# Maximally localised orbitals and the Foster–Boys criterion: a four-orbital model of methane

**Conventions.** Take $N$ orthonormal orbitals $w_n$ of a finite system, spanning a fixed space, with finite second moments. Each orbital is counted once, without a spin factor. Write $\mathbf r_{mn}=\langle w_m|\mathbf r|w_n\rangle$ and $\mathbf r_n=\mathbf r_{nn}$. The maximally localised set minimises

$$\Omega=\sum_n\left[\langle r^2\rangle_n-|\mathbf r_n|^2\right]$$

over unitary mixtures of the orbitals.

## General statement

**Equivalence.** $\sum_n\langle r^2\rangle_n$ is the trace of $r^2$ over the fixed space, so mixing leaves it unchanged. Minimising $\Omega$ is therefore maximising

$$B=\sum_n|\mathbf r_n|^2 .$$

Expanding the squares gives

$$\sum_{m<n}|\mathbf r_m-\mathbf r_n|^2=N B-\Big|\sum_n\mathbf r_n\Big|^2 .$$

The last sum is also a trace, hence fixed. Maximising the squared distances between centres (Foster–Boys) thus selects the same orbitals.

**Origin.** Shifting the origin by $\mathbf a$ adds $-2\mathbf a\cdot\sum_n\mathbf r_n+N|\mathbf a|^2$ to $B$. This is the same constant for every mixture: the value of $B$ depends on the origin, its maximisers do not. The distance sum is unchanged in value too.

**Stationarity.** Let the orbitals be real. Rotate one pair:

$$w_m'=\cos\theta\,w_m+\sin\theta\,w_n,\qquad w_n'=-\sin\theta\,w_m+\cos\theta\,w_n .$$

The sum of the two centres is fixed, and their difference becomes

$$\mathbf r_m'-\mathbf r_n'=(\mathbf r_m-\mathbf r_n)\cos2\theta+2\mathbf r_{mn}\sin2\theta .$$

Hence, at $\theta=0$,

$$\frac{dB}{d\theta}=4\,\mathbf r_{mn}\cdot(\mathbf r_{mm}-\mathbf r_{nn}),\qquad
\frac{d^2B}{d\theta^2}=4\left(4|\mathbf r_{mn}|^2-|\mathbf r_m-\mathbf r_n|^2\right).$$

To first order, a real rotation of all orbitals is a sum of pair rotations. So $B$ is stationary under real rotations if and only if

$$\boxed{\mathbf r_{mn}\cdot(\mathbf r_{mm}-\mathbf r_{nn})=0\quad\text{for every pair.}}$$

## Model

Put carbon at the origin and the hydrogens along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$. Keep four real valence orbitals: $s$ (symmetry $a_1$) and $p_x,p_y,p_z$ (symmetry $t_2$). The core orbital is left out of the mixing. Tetrahedral symmetry leaves two independent position elements,

$$\langle s|x|p_x\rangle=d,\qquad \langle p_y|x|p_z\rangle=g,$$

with their cyclic and transposed partners. Take $d>0$ and $0\le g\le\sqrt3\,d$.

**Trial solution.** Form the hybrids

$$w_n=\tfrac12(s+\sigma_xp_x+\sigma_yp_y+\sigma_zp_z),$$

where $(\sigma_x,\sigma_y,\sigma_z)$ is the direction of hydrogen $n$. Since $\sigma_y\sigma_z=\sigma_x$ and cyclically,

$$\mathbf r_n=\frac{d+g}{2}(\sigma_x,\sigma_y,\sigma_z),\qquad B=3(d+g)^2 .$$

**Check of the condition.** For the first two hybrids,

$$\mathbf r_{12}=\frac{d-g}{2}(1,0,0),\qquad \mathbf r_1-\mathbf r_2=(d+g)(0,1,1).$$

The vectors are orthogonal, although $\mathbf r_{12}\ne0$ for $d\ne g$. Symmetry carries this to all six pairs.

**Global maximum.** Let an orbital have coefficients $(u_0,u_x,u_y,u_z)$, possibly complex, and set $a=|u_0|^2$. Then $|x_n|\le2(d|u_0u_x|+g|u_yu_z|)$, and cyclically. Squaring, adding and using the inequality of arithmetic and geometric means gives

$$|\mathbf r_n|^2\le4\left[d^2a(1-a)+\tfrac13g^2(1-a)^2\right]+\tfrac{8}{\sqrt3}\,dg\,\sqrt a\,(1-a)^{3/2}.$$

The bracket is concave in $a$ for $g^2\le3d^2$; the last term is largest at $a=\tfrac14$. Unitarity gives $\sum_na_n=1$, so Jensen's inequality yields $B\le3(d+g)^2$. The hybrids reach this bound, so they minimise $\Omega$ among all unitary mixtures.

## Numbers

Assumed model parameters: $d=$ 0.5 Å, $g=$ 0.2 Å, $\langle r^2\rangle_s=$ 1.0 Å$^2$, $\langle r^2\rangle_p=$ 1.5 Å$^2$. The invariant trace is $\langle r^2\rangle_s+3\langle r^2\rangle_p=$ 5.50 Å$^2$. Each hybrid centre lies 0.606 Å from carbon, towards its hydrogen.

For comparison, rotate hybrids 1 and 2 by $\theta=\pi/12$. The pair formula gives

$$B(\theta)=3(d+g)^2-\tfrac12\left[2(d+g)^2-(d-g)^2\right]\sin^22\theta .$$

The increase in spread, $\Omega(\theta)-\Omega(0)$, is compared with the product $\mathbf r_{12}\cdot(\mathbf r_{11}-\mathbf r_{22})$ of the rotated pair, at fixed $d=$ 0.5 Å and $g=$ 0.2 Å, with hybrids 3 and 4 unchanged. The product vanishes both at $\theta=0$, where the spread is least, and at $\theta=\pi/4$, where it is greatest along this rotation.

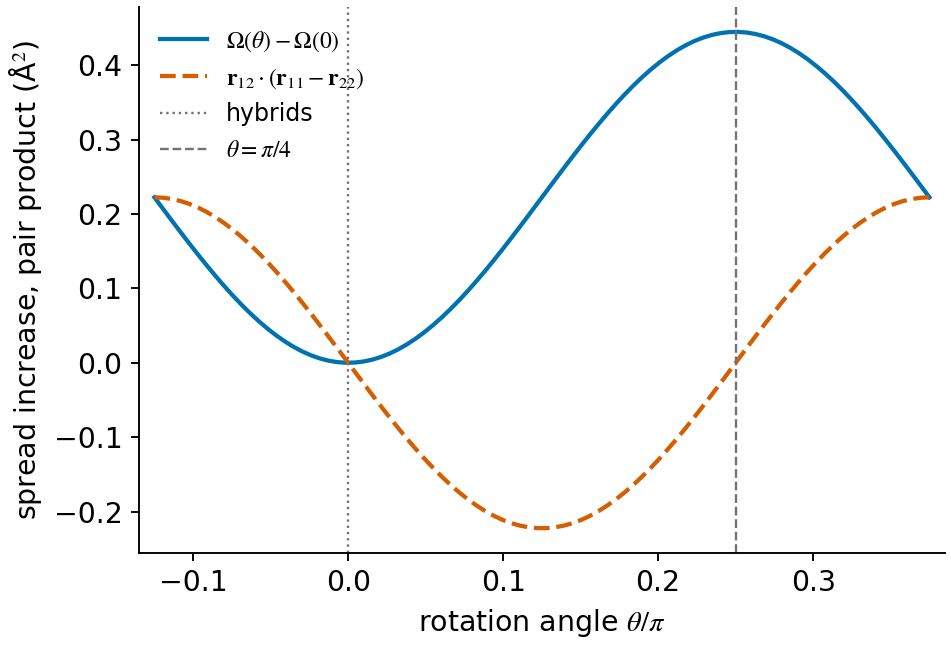

All entries are in Å$^2$; the last column refers to orbitals 1 and 2 of each set.

| Set | $B$ | $\sum_{m<n}\lvert\mathbf r_m-\mathbf r_n\rvert^2$ | $\Omega$ | $\mathbf r_{12}\cdot(\mathbf r_{11}-\mathbf r_{22})$ |
|---|---|---|---|---|
| $s,p_x,p_y,p_z$ | 0 | 0 | 5.50 | 0 |
| rotated hybrids | 1.36 | 5.43 | 4.14 | −0.193 |
| hybrids | 1.47 | 5.88 | 4.03 | 0 |

**Comparison with the general statement.**

- $B$ and the distance sum rise together as $\Omega$ falls. Their ratio is $N=4$ because $\sum_n\mathbf r_n=0$ here.
- The rotated set violates the stationarity condition. The negative entry says that increasing $\theta$ lowers $B$ further.
- The set $s,p_x,p_y,p_z$ satisfies the condition because all its centres coincide. Yet $B=0$ is the least possible value, so its spread is the greatest. Stationarity is necessary for a minimum of $\Omega$, not sufficient.